An insulator in a rapidly alternating electric field absorbs a little energy and warms up. In many materials, warmth also makes it absorb more. Whether this settles down or runs away depends on how fast the heat can leave. Here is the contest for a model slab whose two faces are kept at 300 K and whose absorption grows by a factor $e$ for every 20 K.

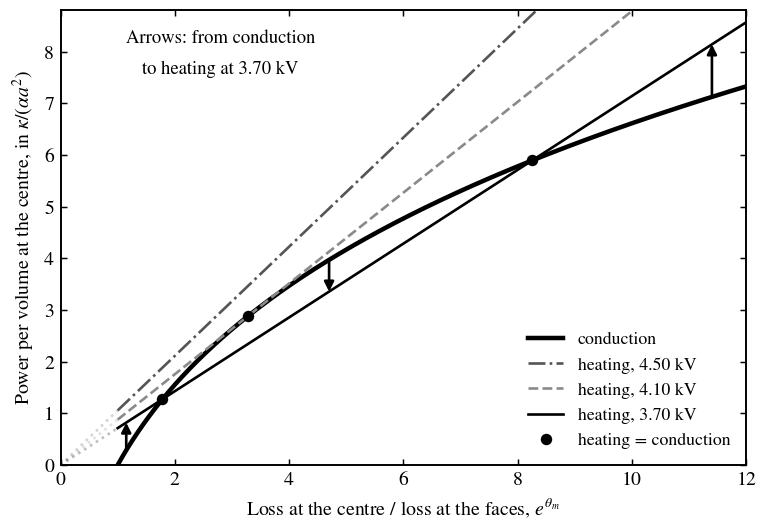

Start with the horizontal axis, which is a thermometer in disguise. It tells how many times more strongly the centre absorbs than the faces. Take the natural logarithm, multiply by 20 K, and you have the extra temperature of the centre.

The thick curve shows how much power conduction removes from each bit of volume at the centre, for temperature profiles of the shape a steady slab would have. A hotter centre loses more heat, but the curve bends over: each further step along this axis adds less conduction than the one before.

The straight lines are the heating. Each one aims at the origin, because heating is proportional to absorption, and its steepness grows as the square of the peak voltage.

Now follow the thin solid line, for 3.70 kV. It meets the curve twice, and at each meeting heating and conduction balance. The arrows tell the two apart: up means that heating wins, down that conduction does. Around the left dot, a cooler centre therefore warms and a warmer one cools, back towards balance. Around the right dot the arrows are reversed, so that balance is a tipping point. It lies near 8.3 on the axis, which means a centre about 42 K hotter than the faces. Push the slab beyond it, and heating wins.

Raising the voltage tilts the line upwards, and the two dots approach each other. The safe state gets hotter while the tipping point gets cooler. On the dashed line they have merged into a single point of contact. Convert its position with the same recipe: the last possible steady state has a centre only some 24 K above the faces. Nothing has to melt for the balance to be lost.

The dash-dotted line, for 4.50 kV, clears the curve everywhere. There is no temperature at which conduction catches up, so the slab keeps heating until the material changes, melts or is punctured.

The vertical scale holds one more surprise. Its unit, $\kappa/(\alpha a^2)$, contains the heat conductivity $\kappa$, the half-thickness $a$ and the sensitivity of absorption to temperature, $\alpha$ (here 1/20 per kelvin). Double the thickness at the same voltage, and the heating per volume drops to a quarter. So does the conduction, for the same temperature rise. The picture stays the same, contact included: as long as the faces are cooled well enough to stay at 300 K, a thicker slab withstands no more voltage against this kind of failure.